## Appendix: Scaling and limits of the missing-contact probability

### Model and dimensionless groups

A contact of area $A$ receives the mean dose $D$ (energy per area) of photons with energy $h\nu$. Incident photon numbers are Poisson distributed, and each photon is absorbed independently with probability $f$. The absorbed number $n$ is then also Poisson distributed, with mean

$$N=\frac{fDA}{h\nu}.$$

The contact opens if $n>k$ and is missing if $n\le k$. The threshold fraction is $q=k/N$ with $0<q<1$, and $k$ is an integer unless stated otherwise.

The quantities $D$, $A$ and $h\nu$ contain two independent dimensions, energy and length, so they form one dimensionless group, $DA/h\nu$. Absorption multiplies it by $f$. The failure probability therefore depends on two numbers, $N$ and $k$, or equally $N$ and $q$:

$$P(N,k)=\sum_{n=0}^{k}p_n,\qquad p_n=\frac{e^{-N}N^n}{n!}.$$

Two physical scalings follow.

- **Dose scaling:** $A$ and $k$ are fixed, so $N\propto D$ and $q\propto 1/D$.
- **Area scaling:** $D$ and the threshold density $k/A$ are fixed, so $N\propto A$ and $q$ is constant.

### An integral for all regimes

Differentiating the sum at fixed $k$ makes it telescope: $\partial P/\partial N=-p_k$. Since $P\to0$ for $N\to\infty$, integration gives

$$P=\int_N^\infty\frac{t^k e^{-t}}{k!}\,dt
=p_k\int_0^\infty e^{-s}\left(1+\frac sN\right)^{qN}ds,$$

where $t=N+s$. The regimes below differ in how $k$ changes as $N$ grows.

### Large $N$ at fixed $q$: the sharp tail

For fixed $s$,

$$\left(1+\frac sN\right)^{qN}=e^{qs}\left[1-\frac{qs^2}{2N}+O(N^{-2})\right].$$

Integration against $e^{-s}$ yields

$$P=\frac{p_k}{1-q}\left[1-\frac{q}{N(1-q)^2}+O(N^{-2})\right].$$

Stirling's formula, $k!=\sqrt{2\pi k}\,(k/e)^k[1+1/(12k)+O(k^{-2})]$, converts $p_k$. With the rate function

$$I(q)=1-q+q\ln q,$$

the result is

$$P=P_{\rm s}\left[1-\frac1N\left(\frac1{12q}+\frac{q}{(1-q)^2}\right)+O(N^{-2})\right],\qquad
P_{\rm s}=\frac{e^{-NI(q)}}{(1-q)\sqrt{2\pi qN}}.$$

The factor $1/(1-q)$ counts the terms below the threshold: near $n=k$, each step down multiplies the Poisson weight by approximately $q$, which produces a geometric series.

The integral also gives bounds at finite $N$. From $y-y^2/2\le\ln(1+y)\le y$ for $y\ge0$, and $e^{-z}\ge1-z$,

$$\frac{p_k}{1-q}\left[1-\frac{q}{N(1-q)^2}\right]\le P\le\frac{p_k}{1-q}.$$

Because $k!>\sqrt{2\pi k}(k/e)^k$ for $k\ge1$, it follows that $P<P_{\rm s}$. The leading formula is thus an upper bound on the failure probability at every integer threshold $k\ge1$ below $N$.

The two parts of the $1/N$ correction are equal when $(1-q)^2=12q^2$, hence at

$$q=\frac1{1+2\sqrt3},$$

which is 0.224. Below this value the Stirling part is larger; above it the part from the sum is larger.

**Non-integer thresholds.** If $qN$ is not an integer, the largest failing count is $k=\lfloor qN\rfloor$. Let $\theta=qN-k$. The actual fraction is $q-\theta/N$, and $I'(q)=\ln q$ gives

$$NI(q-\theta/N)=NI(q)-\theta\ln q+O(N^{-1}).$$

The leading probability becomes $q^\theta P_{\rm s}$. The discreteness of photons therefore leaves a sawtooth factor between $q$ and 1, even at large $N$.

### Threshold close to the mean: $q\to1$

Let $\delta=1-q$ and $x=\delta\sqrt N$, and keep $x$ fixed as $N$ grows. Set $s=\sqrt N\,u$ in the integral. Then

$$-\sqrt N\,u+k\ln\left(1+\frac u{\sqrt N}\right)
=-\frac{u^2}{2}-xu+\frac1{\sqrt N}\left(\frac{u^3}{3}+\frac{xu^2}{2}\right)+O(N^{-1}).$$

The rate function has the expansion $I=\delta^2/2+\delta^3/6+O(\delta^4)$, so

$$\sqrt N\,p_k=\varphi(x)\left[1+\frac1{\sqrt N}\left(\frac x2-\frac{x^3}{6}\right)+O(N^{-1})\right],
\qquad \varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}}.$$

With $v=u+x$ and $Q(x)=\int_x^\infty\varphi(v)\,dv$, the terms of order $N^{-1/2}$ are

$$\left(\frac x2-\frac{x^3}{6}\right)Q(x)+\int_x^\infty\varphi(v)\left[\frac{(v-x)^3}{3}+\frac{x(v-x)^2}{2}\right]dv.$$

Integration by parts cancels all multiples of $Q$ and leaves

$$P=Q(x)+\frac{4-x^2}{6\sqrt N}\varphi(x)+O(N^{-1}).$$

At $k=N$ this becomes $P=1/2+2/(3\sqrt{2\pi N})+O(N^{-1})$, whereas $P_{\rm s}$ diverges as $1/(1-q)$.

The two descriptions match. For $x\gg1$, $Q(x)\simeq\varphi(x)/x$. For small $\delta$ and $N\delta^3\ll1$, the sharp formula reduces to the same expression. The overlap is

$$N^{-1/2}\ll\delta\ll N^{-1/3}.$$

### Low threshold and low photon number

For fixed $k$ and $N\to\infty$, the fraction $q$ tends to zero. The factorial is then kept, and the sum gives

$$P=\frac{e^{-N}N^k}{k!}\left[1+\frac kN+O(N^{-2})\right].$$

In this limit $I=1-q[1+\ln(1/q)]$: the leading rate is one per absorbed photon, and the correction contains a logarithm. At $k=1$, $P_{\rm s}/P$ tends to $e/\sqrt{2\pi}$, or 1.084. At $k=0$ the probability is $P=e^{-N}$, while $P_{\rm s}$ diverges. The crossover to the Stirling form is therefore at $k\sim1$, or $N\sim1/q$.

For small $N$ at a prescribed $q$, the floor convention applies. If $N<1/q$, then $k=0$ and

$$P=e^{-N}=1-N+\frac{N^2}{2}+O(N^3).$$

### Where the crossovers lie

| Boundary | Condition | Mean count at $q=$ 0.8 |
|---|---|---:|
| First nonzero failing count | $N=1/q$ | 1.25 |
| Threshold one standard deviation below the mean | $N=1/(1-q)^2$ | 25 |
| Bound on the relative error of $p_k/(1-q)$ equals 1/10 | $N=10q/(1-q)^2$ | 200 |
| Gaussian and Poisson exponents differ by one | $N=1/[I-(1-q)^2/2]$ | 673 |

For small $\delta$ the last boundary becomes $6/\delta^3$. It grows faster than the second boundary, $1/\delta^2$, which opens the overlap region as $q\to1$.

### The model contact

The model contact has $q=$ 0.8, a mean of 500 absorbed photons and a threshold of 400. Its diameter is 20 nm and the wavelength is 13.5 nm, so $h\nu=hc/\lambda$ is 91.8 eV. With an assumed absorbed fraction $f=$ 0.2, the mean dose is

$$D=\frac{4Nh\nu}{\pi f d^2},$$

which is 117 J/m². The threshold dose $qD$ is 93.7 J/m².

The rate is $I=$ 0.02149. The sharp formula gives $P_{\rm s}=$ 2.15 × 10⁻⁶, and the full Poisson sum gives $P=$ 2.08 × 10⁻⁶. The Gaussian term $Q(x)$ alone gives 3.87 × 10⁻⁶, which is 1.86 times the Poisson value.

The next table changes $N$ at constant $q$. “Sharp, corrected” includes the $1/N$ term; “Gaussian, corrected” includes the $N^{-1/2}$ term.

| $N$ | $k$ | Poisson sum | $P_{\rm s}$ | Sharp, corrected | Gaussian, corrected |
|---:|---:|---:|---:|---:|---:|
| 25 | 20 | 0.185 | 0.261 | 0.0510 | 0.183 |
| 100 | 80 | 0.0226 | 0.0260 | 0.0208 | 0.0228 |
| 500 | 400 | 2.08 × 10⁻⁶ | 2.15 × 10⁻⁶ | 2.07 × 10⁻⁶ | 1.71 × 10⁻⁶ |
| 1000 | 800 | 3.23 × 10⁻¹¹ | 3.29 × 10⁻¹¹ | 3.23 × 10⁻¹¹ | −2.90 × 10⁻¹¹ |

In the first two rows the corrected Gaussian form is closer to the sum. In the last two rows the corrected sharp form is closer. In the last row the corrected Gaussian form is negative, so it is no longer a probability: there $x$ is too large for an expansion at fixed $x$.

### Dose leverage and area leverage

At fixed threshold count, $\partial P/\partial N=-p_k$ gives

$$-\left.\frac{\partial\ln P}{\partial\ln N}\right|_k=\frac{Np_k}{P}=N(1-q)+\frac{q}{1-q}+O(N^{-1}).$$

At fixed $q$, the smooth leading formula gives

$$-\left.\frac{\partial\ln P_{\rm s}}{\partial\ln N}\right|_q=NI(q)+\frac12.$$

The ratio of the leading terms is

$$\frac{1-q}{I(q)}=\frac2\delta-\frac23+O(\delta).$$

For the model contact this ratio is 9.31. A small relative increase in dose thus lowers $\ln P$ more than the same relative increase in area, because a higher dose at fixed $k$ also lowers the threshold fraction $q$, whereas area scaling leaves $q$ unchanged.

The missing-contact probability falls much more steeply with $N$ when the dose is raised than when the area is enlarged. The dose curve is the Poisson sum at fixed $k=$ 400, and the area curve is the smooth leading formula $P_{\rm s}$ at fixed $q=$ 0.8. They cross close to the model contact, marked at $N=$ 500.

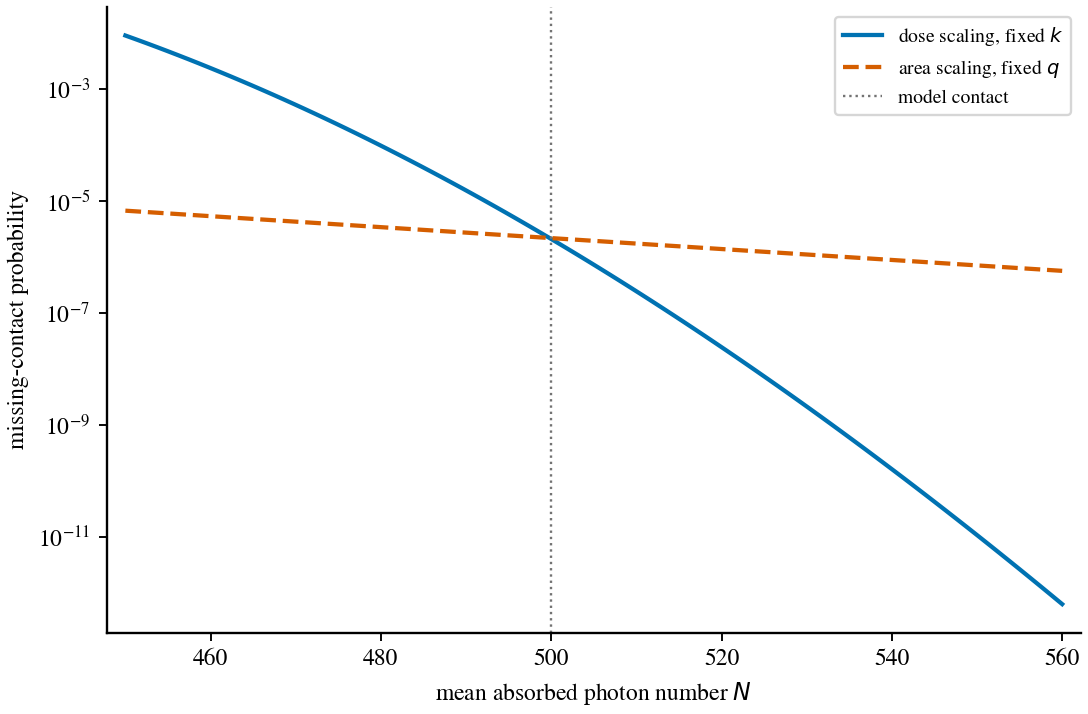

Two finite changes show the effect. Reducing the diameter to 18 nm at fixed dose and threshold density gives $N=$ 405 and $k=$ 324. The Poisson sum rises to 1.76 × 10⁻⁵, a factor of 8.49. Raising the dose at the original diameter and threshold count until $N=$ 525 lowers the sum to 7.34 × 10⁻⁹, a factor of 0.00353.

For a target probability $P_*$, let $L=\ln(1/P_*)$. At fixed $q$, the condition $P_{\rm s}=P_*$ reads

$$NI(q)+\ln\left[(1-q)\sqrt{2\pi qN}\right]=L.$$

The first approximation is $N=L/I$. Inserting it into the logarithm gives

$$N\simeq\frac1I\left\{L-\ln\left[(1-q)\sqrt{\frac{2\pi qL}{I}}\right]\right\}.$$

For $P_*=$ 10⁻¹⁰, the numerical solution of the condition is $N=$ 949, and the explicit approximation gives 947. At fixed dose, with $N\propto d^2$, the required diameter is 27.6 nm.

If the diameter and $k$ are held fixed instead, $q=k/N$ varies in the same condition. Its solution is $N=$ 542, which requires a dose 1.08 times the original one. The area route requires a factor of 1.90 in area. Since $P<P_{\rm s}$ at integer thresholds, the dose found in this way meets the target.